\section*{Transposition symmetry of the CI matrix at $M=0$}

\paragraph{Conventions.} Take $m$ orthonormal spatial orbitals $p=1,\dots,m$, the same for both spins, with fermion creation operators $a^\dagger_{p\sigma}$, $\sigma=\alpha,\beta$. Spin is measured in units of $\hbar$:
\begin{equation}
S_+=\sum_p a^\dagger_{p\alpha}a_{p\beta},\qquad S_-=S_+^\dagger,\qquad S_z=\tfrac12(N_\alpha-N_\beta).
\end{equation}
Within a multiplet $|S,M\rangle$ the matrix elements of $S_\pm$ are chosen non-negative. A string $I=(p_1<\dots<p_n)$ is an ascending list of $n$ orbitals, and $A^\dagger_{I\sigma}=a^\dagger_{p_1\sigma}\cdots a^\dagger_{p_n\sigma}$. We take $N_\alpha=N_\beta=n$, so that $M=0$, the electron number is $N=2n$ and $S$ is an integer. There are $L=\binom{m}{n}$ strings, and a configuration-interaction (CI) state is
\begin{equation}\label{eq:state}
|\Psi\rangle=\sum_{I,K}C(I,K)\,|I,K\rangle,\qquad |I,K\rangle=A^\dagger_{I\alpha}A^\dagger_{K\beta}|0\rangle .
\end{equation}
The $L^2$ coefficients form the CI matrix $C$. Its rows belong to the $\alpha$ strings and its columns to the $\beta$ strings, both numbered in the same order.

\subsection*{Beside ``alpha string times beta string''}

\textbf{Problem 1.} The generators of the unitary group of the orbitals are $E_{pq}=E^\alpha_{pq}+E^\beta_{pq}$, with $E^\sigma_{pq}=a^\dagger_{p\sigma}a_{q\sigma}$. Find the action of each part on $C$. Does the $\beta$ part pick up a sign on its way past the $\alpha$ string?

\textit{Solution.} For a single spin species define real $L\times L$ matrices $e_{pq}$ by
\begin{equation}
E^\sigma_{pq}A^\dagger_{I\sigma}|0\rangle=\sum_{I'}(e_{pq})_{I'I}\,A^\dagger_{I'\sigma}|0\rangle .
\end{equation}
Their entries $0,\pm1$ follow from the anticommutation rules, which are the same for both spins. One set of matrices therefore serves both, and $e_{pq}^{T}=e_{qp}$. The operator $E^\beta_{pq}$ contains two fermion operators, so it commutes with every $\alpha$ operator and passes the $\alpha$ string without a sign. Thus $E^\alpha_{pq}$ works on the row index and $E^\beta_{pq}$ on the column index:
\begin{equation}\label{eq:gen}
E^\alpha_{pq}:\ C\mapsto e_{pq}C,\qquad E^\beta_{pq}:\ C\mapsto C\,e_{pq}^{T}.
\end{equation}

\subsection*{Beside ``rotate the spins by $\pi$'': two signs that cancel}

\textbf{Problem 2.} Find the action of $R=\exp(-i\pi S_y)$ on $|I,K\rangle$. Compare it with the operation $F$ that interchanges the labels $\alpha$ and $\beta$ on all creation operators.

\textit{Solution.} Put $X=S_--S_+$, so that $R=e^{\pi X/2}$. From $[X,a^\dagger_{p\alpha}]=a^\dagger_{p\beta}$ and $[X,a^\dagger_{p\beta}]=-a^\dagger_{p\alpha}$ the commutator series sums to
\begin{align}
e^{\theta X}a^\dagger_{p\alpha}e^{-\theta X}&=a^\dagger_{p\alpha}\cos\theta+a^\dagger_{p\beta}\sin\theta,\\
e^{\theta X}a^\dagger_{p\beta}e^{-\theta X}&=a^\dagger_{p\beta}\cos\theta-a^\dagger_{p\alpha}\sin\theta .
\end{align}
At $\theta=\pi/2$ this reads
\begin{equation}\label{eq:flip}
Ra^\dagger_{p\alpha}R^{-1}=a^\dagger_{p\beta},\qquad Ra^\dagger_{p\beta}R^{-1}=-a^\dagger_{p\alpha},
\end{equation}
and $R|0\rangle=|0\rangle$. The $n$ operators of the $\beta$ string supply a first sign, $(-1)^n$. The rotated product has its $\beta$ string on the left. Restoring the order of Eq.~\eqref{eq:state} moves $n$ fermion operators past $n$ others and supplies a second sign, $(-1)^{n^2}$. Since $n+n^2=n(n+1)$ is even,
\begin{equation}\label{eq:R}
R|I,K\rangle=(-1)^nA^\dagger_{I\beta}A^\dagger_{K\alpha}|0\rangle=(-1)^{n+n^2}|K,I\rangle=|K,I\rangle .
\end{equation}
The rotation therefore acts as $C\mapsto C^T$. It is linear, so complex coefficients are transposed without being conjugated. The interchange of labels has the second sign but lacks the first: $F=(-1)^nR$ at $M=0$. For odd $n$ the two operations have opposite eigenvalues on the same state.

\subsection*{Beside the factor $(-1)^S$}

\textbf{Problem 3.} Show that $R|S,0\rangle=(-1)^S|S,0\rangle$, and deduce the symmetry of $C$. Check it for two electrons without using the rotation.

\textit{Solution.} The matrix of $S_y$ within a multiplet is fixed by $S$, so the eigenvalue may be found in any one realisation of spin $S$. Choose $2S$ distinguishable spins $\tfrac12$, with $|S,S\rangle=\alpha\alpha\cdots\alpha$. Applying $S_-$ a total of $S$ times gives, up to a positive factor, the sum with equal weights of all products of $S$ factors $\alpha$ and $S$ factors $\beta$. By Eq.~\eqref{eq:flip}, $R$ turns each product into the one with all spins reversed, times $-1$ for each of its $S$ factors $\beta$. Reversal permutes the terms of the sum, so the sum is reproduced with the factor $(-1)^S$. For $S=0$ we have $S_y=0$ and $R=1$.

Any state of definite $S$ with $M=0$ is the middle member of a multiplet. Equating the two expressions for $R|\Psi\rangle$ gives
\begin{equation}\label{eq:main}
\boxed{\,C(I,K)=(-1)^S\,C(K,I)\,}
\end{equation}
The premises are $N_\alpha=N_\beta$, common orbitals for both spins, the ordering of Eq.~\eqref{eq:state} and a definite $S$. No Hamiltonian has entered. For odd $S$ the diagonal of $C$ vanishes, so such a state contains no closed-shell determinant $|I,I\rangle$.

For $n=1$ the strings are single orbitals, and
\begin{equation}
S_+|\Psi\rangle=\sum_{p,q}C(p,q)\,a^\dagger_{p\alpha}a^\dagger_{q\alpha}|0\rangle .
\end{equation}
This vanishes for symmetric $C$, which is therefore a singlet. For a non-zero antisymmetric $C$ the state is orthogonal to all of these and is not annihilated, so it is a triplet. Both cases agree with Eq.~\eqref{eq:main}.

\subsection*{Beside ``ordered as'': what another ordering changes}

\textbf{Problem 4.} Let the operators in each determinant stand instead in the order $1\alpha,1\beta,2\alpha,2\beta,\dots$, and call the coefficients $C'(I,K)$. What becomes of Eq.~\eqref{eq:main}?

\textit{Solution.} In the reordering, a $\beta$ operator of orbital $q$ passes an $\alpha$ operator of orbital $p$ when $q<p$. Let $\nu(I,K)$ count the pairs $p\in I$, $q\in K$ with $q<p$. Then $C'(I,K)=(-1)^{\nu(I,K)}C(I,K)$. Of all $n^2$ pairs, $\nu(I,K)$ have $q<p$, $\nu(K,I)$ have $q>p$, and the remaining $c$ have $q=p$, where $c$ is the number of doubly occupied orbitals. Hence $\nu(I,K)+\nu(K,I)=n^2-c$, and because $n^2$ and $n$ have the same parity,
\begin{equation}
C'(I,K)=(-1)^{S+n-c}\,C'(K,I).
\end{equation}
The extra exponent $n-c$ is half the number of singly occupied orbitals, so the sign now varies from element to element. The two-electron open-shell singlet shows both forms:
\begin{equation}
\bigl(a^\dagger_{1\alpha}a^\dagger_{2\beta}+a^\dagger_{2\alpha}a^\dagger_{1\beta}\bigr)|0\rangle=\bigl(a^\dagger_{1\alpha}a^\dagger_{2\beta}-a^\dagger_{1\beta}a^\dagger_{2\alpha}\bigr)|0\rangle .
\end{equation}
From here on we keep the ordering of Eq.~\eqref{eq:state}.

\subsection*{Beside ``the space splits'': an independent count}

\textbf{Problem 5.} Find bases and dimensions for the subspaces of even and of odd $S$. Confirm the dimensions by counting multiplets.

\textit{Solution.} The space of the $L^2$ determinants is the direct sum of the eigenspaces of $\mathbf S^2$. By Eq.~\eqref{eq:main}, those of even $S$ together make up the symmetric matrices and those of odd $S$ the antisymmetric ones. An orthonormal basis is
\begin{equation}
|I,I\rangle,\qquad |I,K\rangle_\pm=\frac{|I,K\rangle\pm|K,I\rangle}{\sqrt2}\quad(I<K).
\end{equation}
The $L$ closed shells and the $L(L-1)/2$ plus combinations are even, and the minus combinations are odd:
\begin{equation}\label{eq:dims}
d_{\rm even}=\frac{L(L+1)}2,\qquad d_{\rm odd}=\frac{L(L-1)}2 .
\end{equation}
The coefficient of $|I,K\rangle_\pm$ is $\sqrt2\,C(I,K)$. When a norm is taken over one triangle of $C$, each off-diagonal element thus counts twice and each diagonal element once.

For the check, keep $N=2n$ and let $M$ vary. The number of determinants is $d_M=\binom{m}{n+M}\binom{m}{n-M}$, with binomials outside their range equal to zero. Each multiplet with $S\ge|M|$ contributes one state to $d_M$, so there are $g_S=d_S-d_{S+1}$ multiplets of spin $S$. With $d_{-M}=d_M$ and $k=n+M$,
\begin{equation}
\sum_{S\ge0}(-1)^Sg_S=\sum_M(-1)^Md_M=(-1)^n\sum_k(-1)^k\binom mk\binom m{2n-k}.
\end{equation}
The last sum is the coefficient of $t^{2n}$ in $(1-t)^m(1+t)^m=(1-t^2)^m$, which is $(-1)^nL$. Hence $d_{\rm even}-d_{\rm odd}=L$. Together with $d_{\rm even}+d_{\rm odd}=L^2$ this reproduces Eq.~\eqref{eq:dims}.

\subsection*{Beside ``the Hamiltonian keeps the symmetry''}

\textbf{Problem 6.} Take the spin-free Hamiltonian
\begin{equation}\label{eq:H}
H=\sum_{pq}h_{pq}E_{pq}+\frac12\sum_{pqrs}(pq|rs)\sum_{\sigma\tau}a^\dagger_{p\sigma}a^\dagger_{r\tau}a_{s\tau}a_{q\sigma},
\end{equation}
with $(pq|rs)=(rs|pq)$. For $C^T=\eta C$, $\eta=\pm1$, show that the coefficient matrix $H[C]$ of $H|\Psi\rangle$ has the same symmetry. What does a spin-dependent term $\sum_{pq}v_{pq}(E^\alpha_{pq}-E^\beta_{pq})$ do?

\textit{Solution.} The terms of $H$ that involve a single spin species act on its strings through
\begin{equation}
f=\sum_{pq}h_{pq}e_{pq}+\frac12\sum_{pqrs}(pq|rs)\,(e_{pq}e_{rs}-\delta_{qr}e_{ps}).
\end{equation}
The two opposite-spin terms are equal and add up to $\sum_{pqrs}(pq|rs)E^\alpha_{pq}E^\beta_{rs}$. Equation~\eqref{eq:gen} then gives
\begin{equation}
H[C]=fC+Cf^T+G[C],\qquad G[C]=\sum_{pqrs}(pq|rs)\,e_{pq}C\,e_{rs}^T .
\end{equation}
Transposing $G[C]$ and interchanging the index pairs $pq$ and $rs$ shows that $G[C]^T=G[C^T]$. For $C^T=\eta C$ it follows that
\begin{equation}
H[C]=Z+\eta Z^T,\qquad Z=fC+\tfrac12G[C],
\end{equation}
which has the symmetry $\eta$. The $\beta\beta$ contribution is obtained from the $\alpha\alpha$ contribution by a transposition and the factor $\eta$: $Cf^T=\eta\,(fC)^T$. Repeated application of $H$ and the forming of linear combinations stay inside one block, so the two blocks can be diagonalised separately.

With $v=\sum_{pq}v_{pq}e_{pq}$, the spin-dependent term maps $C$ to $vC-Cv^T$, whose transpose is $-\eta\,(vC-Cv^T)$. This term takes each block into the other, and it has no matrix element between two states of even $S$.

\subsection*{Beside the converse: symmetric does not mean singlet}

\textbf{Problem 7.} Express $\mathbf S^2$ as an operation on $C$. Show that every diagonal $C$ is a singlet, and state what can be inferred about a general symmetric $C$.

\textit{Solution.} At $M=0$ we have $\mathbf S^2=S_-S_+$. Anticommuting the two $\alpha$ operators gives
\begin{equation}\label{eq:S2op}
\mathbf S^2=\sum_{pq}a^\dagger_{p\beta}a_{p\alpha}a^\dagger_{q\alpha}a_{q\beta}=n-\sum_{pq}E^\alpha_{pq}E^\beta_{qp},
\end{equation}
and with Eq.~\eqref{eq:gen}
\begin{equation}\label{eq:S2}
\mathbf S^2[C]=nC-\sum_{pq}e_{pq}\,C\,e_{pq}.
\end{equation}
Let $C$ have a single non-zero entry, at $(I,I)$. For $p\ne q$ the left factor $e_{pq}$ requires $q\in I$ and $p\notin I$, whereas the right factor requires $p\in I$ and $q\notin I$. These terms therefore vanish. The terms with $p=q$ add up to $nC$, so $\mathbf S^2[C]=0$, and by linearity this holds for every diagonal matrix.

A general symmetric $C$ is a superposition of states with $S=0,2,4,\dots$, and a general antisymmetric $C$ one of states with $S=1,3,\dots$. Transposition fixes the parity of $S$. The separation within a block is the work of Eq.~\eqref{eq:S2}.

\subsection*{Beside ``singlet and quintet of Fe$^{2+}$'': both in one block}

\textbf{Problem 8.} Model an Fe$^{2+}$ ion in (Mg,Fe)O as six electrons in five $d$ orbitals on a site assumed octahedral. Orbitals $1,2,3$ form the $t_{2g}$ set and orbitals $4,5$ the $e_g$ set. Count the states at $M=0$. Write down $C$ for the low-spin configuration $t_{2g}^6$ and for a high-spin quintet $t_{2g}^4e_g^2$, and resolve an arbitrary $C$ by spin.

\textit{Solution.} Here $m=5$ and $n=3$, so there are $L=10$ strings. The numbers of determinants are $d_0=100$, $d_1=50$ and $d_2=5$, and $M>2$ cannot occur. Their differences give 50 singlets, 45 triplets and 5 quintets. The even block, of dimension 55, holds the singlets and the quintets. The odd block, of dimension 45, consists of the triplets.

The configuration $t_{2g}^6$ has the single entry $C(123,123)=1$. For the quintet, fill orbital $1$ with $a^\dagger_{1\alpha}a^\dagger_{1\beta}$, put one $\alpha$ electron into each of the orbitals $2,3,4,5$, and apply $S_-$ twice. Each lowering replaces an operator in its place, so the six assignments of two $\alpha$ and two $\beta$ spins appear with equal weight. Let $p<q$ be the open shells with spin $\alpha$ and $r<s$ those with spin $\beta$. Sorting them into strings costs the sign of the permutation $pqrs$ of the orbitals $2,3,4,5$, and moving $a^\dagger_{1\beta}$ past two $\alpha$ operators costs nothing:
\begin{equation}
C(1pq,1rs)=\frac{\operatorname{sgn}(pqrs)}{\sqrt6}.
\end{equation}
The entries at $(123,145)$, $(124,135)$ and $(125,134)$ have the signs $+,-,+$. Interchanging $pq$ with $rs$ is an even permutation, so the transposed entries are equal to these. The quintet matrix is symmetric, like that of the singlet.

In this space $\mathbf S^2$ has the eigenvalues $0,2,6$, on which $R$ takes the values $1,-1,1$. Hence
\begin{equation}
R=1-\tfrac32\,\mathbf S^2+\tfrac14\,(\mathbf S^2)^2 .
\end{equation}
With $C_\pm=\tfrac12(C\pm C^T)$, the triplet, quintet and singlet parts of any $C$ are
\begin{equation}\label{eq:proj}
C_{S=1}=C_-,\qquad C_{S=2}=\tfrac16\,\mathbf S^2[C_+],\qquad C_{S=0}=C_+-C_{S=2}.
\end{equation}

\subsection*{Beside ``crystal field against exchange'': a model Hamiltonian}

\textbf{Problem 9.} Give the $t_{2g}$ orbitals the energy $0$ and the $e_g$ orbitals the energy $\Delta>0$. Assume the model interaction
\begin{equation}
(pq|rs)=(U-2J)\,\delta_{pq}\delta_{rs}+J\,(\delta_{ps}\delta_{qr}+\delta_{pr}\delta_{qs}),
\end{equation}
with repulsion $U$ within an orbital and one exchange integral $J>0$ for all pairs of orbitals. The model has no spin--orbit coupling. Reduce Eq.~\eqref{eq:H} to an expression in $\mathbf S^2$, the number $N_e$ of $e_g$ electrons and the pair operator $\Pi=\sum_pa_{p\beta}a_{p\alpha}$.

\textit{Solution.} The first term of the interaction counts electron pairs and gives $(U-2J)N(N-1)/2$. In the term $\delta_{ps}\delta_{qr}$, each spin species contributes $-Jn(n-1)/2$, because $a^\dagger_pa^\dagger_qa_pa_q$ is minus the product of the two occupation numbers for $p\ne q$ and zero for $p=q$. Its opposite-spin part is $J(n-\mathbf S^2)$ by Eq.~\eqref{eq:S2op}. In the term $\delta_{pr}\delta_{qs}$ the equal-spin part vanishes, since it creates two electrons in one spin orbital, and the opposite-spin part is $J\sum_{pq}E^\alpha_{pq}E^\beta_{pq}=J\,\Pi^\dagger\Pi$.

For $n=3$ the constants add up to $15(U-2J)-3J$. Taking this as the zero of energy leaves
\begin{equation}\label{eq:model}
H=\Delta\,N_e-J\,\mathbf S^2+J\,\Pi^\dagger\Pi .
\end{equation}
For the matrix elements of $\Pi^\dagger\Pi$, write each basis state as a product of pairs $a^\dagger_{p\alpha}a^\dagger_{p\beta}$ and an open-shell part. In this basis $\Pi^\dagger\Pi$ counts the doubly occupied orbitals on its diagonal, and it moves a pair from a full orbital to an empty one with amplitude $+1$. It leaves singly occupied orbitals and their spins untouched. From $[\Pi,\Pi^\dagger]=m-N=-1$ we obtain the bound
\begin{equation}\label{eq:bound}
\Pi^\dagger\Pi=\Pi\,\Pi^\dagger+1\ge1 .
\end{equation}

\subsection*{Beside ``the lowest state of each spin''}

\textbf{Problem 10.} Put $x=\Delta/J$ and take $x\ge2$. Find the lowest energies $\varepsilon_S$ of Eq.~\eqref{eq:model} for $S=2,0,1$.

\textit{Solution.} A quintet has four singly occupied orbitals and one pair with no empty orbital to move to, so $\Pi^\dagger\Pi=1$. With the pair in a $t_{2g}$ orbital, $N_e=2$ and
\begin{equation}
\varepsilon_2=(2x-5)\,J .
\end{equation}
There are three such states at $M=0$. The other two quintets have the pair in an $e_g$ orbital and lie higher by $\Delta$.

For the singlet take three diagonal matrices $C$: the closed shell $t_{2g}^6$, the normalised sum of the six closed shells with one $e_g$ pair, and that of the three closed shells with two $e_g$ pairs. They span an invariant subspace, because $H$ treats the orbitals within each set alike. A pair transfer links the first state to each of the six, giving the element $6/\sqrt6=\sqrt6$. Each of the six is linked to three others of its kind. Each of the last three is linked to two of its own kind and to four of the six, giving $3\cdot4/\sqrt{3\cdot6}=2\sqrt2$. With the pair count $3$ added on the diagonal, $\varepsilon_0$ is the lowest eigenvalue of
\begin{equation}\label{eq:singlet}
H_0=J\begin{pmatrix}3&\sqrt6&0\\ \sqrt6&6+2x&2\sqrt2\\ 0&2\sqrt2&5+4x\end{pmatrix}.
\end{equation}
The variational principle, applied to the first basis state, which is not an eigenvector, gives $\varepsilon_0<3J$.

For the triplet, occupy one $t_{2g}$ and one $e_g$ orbital singly. Two pairs then share the remaining three orbitals. The state with both pairs in $t_{2g}$ couples to the normalised sum of the two states with one pair in $e_g$:
\begin{equation}\label{eq:triplet}
H_1=J\begin{pmatrix}x&\sqrt2\\ \sqrt2&3x+1\end{pmatrix},\qquad
\varepsilon_1=J\Bigl[2x+\tfrac12-\sqrt{(x+\tfrac12)^2+2}\,\Bigr].
\end{equation}
This energy increases with $x$. Coupling the same two open shells to a singlet adds $2J$.

It remains to exclude lower states. The singlet and triplet subspaces just used contain every determinant with $N_e\le1$. Their orthogonal complement is invariant and has $N_e\ge2$, so by Eq.~\eqref{eq:bound} its energies are at least $[2x+1-S(S+1)]J$. For triplets this bound is $(2x-1)J$, which exceeds $\varepsilon_1$ because the square root in Eq.~\eqref{eq:triplet} exceeds $\tfrac32$. For singlets it is at least $5J$. Finally, the open-shell singlet has $\varepsilon_1+2J>3J$ at $x=2$, and hence for all larger $x$. Thus $\varepsilon_0$ and $\varepsilon_1$ are the lowest energies of their spins.

\subsection*{Beside ``the spin crossing'': what the even block returns}

\textbf{Problem 11.} Let the site be compressed at zero temperature, with the same volume $V$ for all spin states. Assume a constant $J=0.6$~eV and a splitting $\Delta=\Delta_0(V_0/V)^{5/3}$ with an assumed $\Delta_0=1.5$~eV at the zero-pressure volume $V_0$. Assume also that the host has the bulk modulus $B_0+B'P$ at pressure $P$, with $B_0=160$~GPa and $B'=4$. All numbers that follow belong to this model of (Mg,Fe)O. Locate the singlet--quintet crossing, identify the lowest state of each transposition block, and find a way to follow the singlet through the crossing.

\textit{Solution.} Subtract $\varepsilon_2$ from the diagonal of Eq.~\eqref{eq:singlet}:
\begin{align}
\det\frac{H_0-\varepsilon_2}{J}&=(8-2x)\bigl[11(10+2x)-8\bigr]-6(10+2x)\nonumber\\
&=-4\,(11x^2+10x-189).
\end{align}
The lower right $2\times2$ block of $H_0-\varepsilon_2$ is positive definite. By the interlacing theorem the two upper eigenvalues of $H_0$ then lie above $\varepsilon_2$, so the determinant has the sign of $\varepsilon_0-\varepsilon_2$. Its positive root is
\begin{equation}
x_c=\frac{2\sqrt{526}-5}{11}=3.715,
\end{equation}
which corresponds to $\Delta_c=x_cJ=2.23$~eV. The quintet is lower for $x<x_c$ and the singlet for $x>x_c$.

Integrating $-V\,dP/dV=B_0+B'P$ gives $V_0/V=(1+B'P/B_0)^{1/B'}$. The crossing lies at $V/V_0=(\Delta_0/\Delta_c)^{3/5}=0.788$, that is, at
\begin{equation}
P_c=\frac{B_0}{B'}\left[\left(\frac{\Delta_c}{\Delta_0}\right)^{3B'/5}-1\right]=63.5\ \mathrm{GPa}.
\end{equation}
At zero pressure $x=2.50$, so the condition $x\ge2$ of Problem 10 is met for all $P\ge0$. The levels on both sides of the crossing are:
\begin{center}
\begin{tabular}{ccccc}
\hline
$P$ (GPa) & $\Delta$ (eV) & $\varepsilon_0-\varepsilon_2$ (eV) & $\varepsilon_1-\varepsilon_2$ (eV) & lowest even state\\
\hline
0 & 1.50 & 1.36 & 1.31 & quintet\\
40 & 2.00 & 0.43 & 0.85 & quintet\\
80 & 2.37 & -0.27 & 0.50 & singlet\\
120 & 2.67 & -0.85 & 0.21 & singlet\\
\hline
\end{tabular}
\end{center}

The lowest state of the odd block is the triplet $\varepsilon_1$. The difference $\varepsilon_1-\varepsilon_2=J[\tfrac{11}{2}-\sqrt{(x+\frac12)^2+2}\,]$ falls with $x$ and is still 0.632~eV at $x_c$, so the triplet lies above the quintet up to the crossing. At the crossing $\varepsilon_1=3.48\,J$, which exceeds $3J$, and it rises from there, so beyond the crossing it lies above the singlet. The ground state of the model therefore has a symmetric $C$ at every $P\ge0$, and it can be found among 55 combinations in place of 100 determinants.

Imposing $C=C^T$ removes all triplets but leaves the competition between singlet and quintet intact. Since $H$ commutes with $\mathbf S^2$, these levels have no matrix element between them and cross without repelling. The lowest even eigenvector changes from $S=2$ to $S=0$ at $P_c$ while keeping its transposition symmetry. At $P_c$ itself, any mixture with quintet weight $w$ is a symmetric eigenvector with $\langle\mathbf S^2\rangle=6w$. For $w=\tfrac13$ this equals the triplet value $2$, although the state has no triplet component.

The crossing within the even block is seen when $\varepsilon_0-\varepsilon_2$ and $\varepsilon_1-\varepsilon_2$ are plotted against pressure, here for $J=0.6$~eV, $\Delta_0=1.5$~eV, $B_0=160$~GPa and $B'=4$. The singlet passes through the quintet level at $P_c=63.5$~GPa without repulsion. The triplet, the lowest state of the odd block, also falls relative to the quintet, but it always stays above the lower of the two even levels.

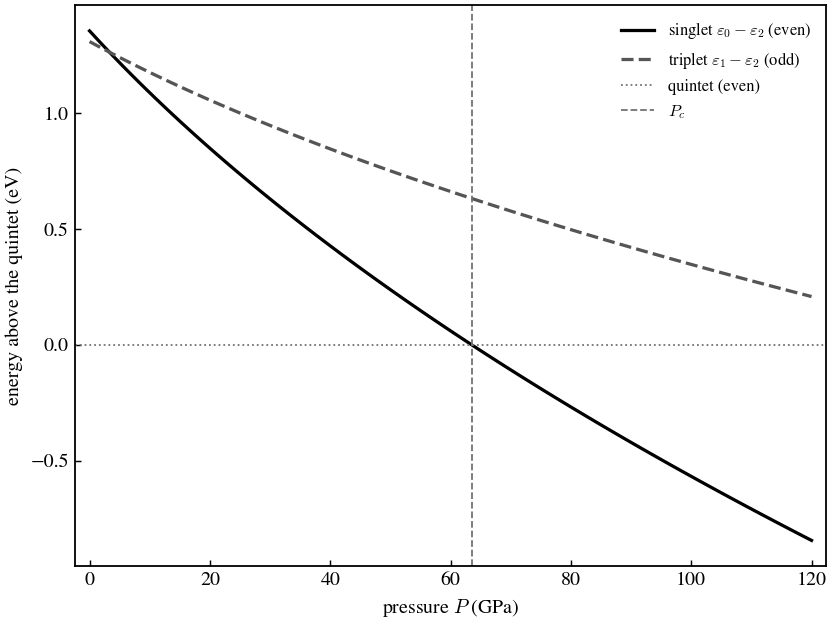

To follow the singlet, either project with Eq.~\eqref{eq:proj} or diagonalise $H+\lambda\mathbf S^2$ in the even block. The added term leaves all singlets in place and raises all quintets by $6\lambda$, so the lowest even state is the singlet when
\begin{equation}
\lambda>\tfrac16\,(\varepsilon_0-\varepsilon_2).
\end{equation}
At zero pressure this requires $\lambda>0.226$~eV. Above $P_c$ the right-hand side is negative, and the condition $C=C^T$ with $\lambda=0$ already gives the low-spin singlet as the lowest state.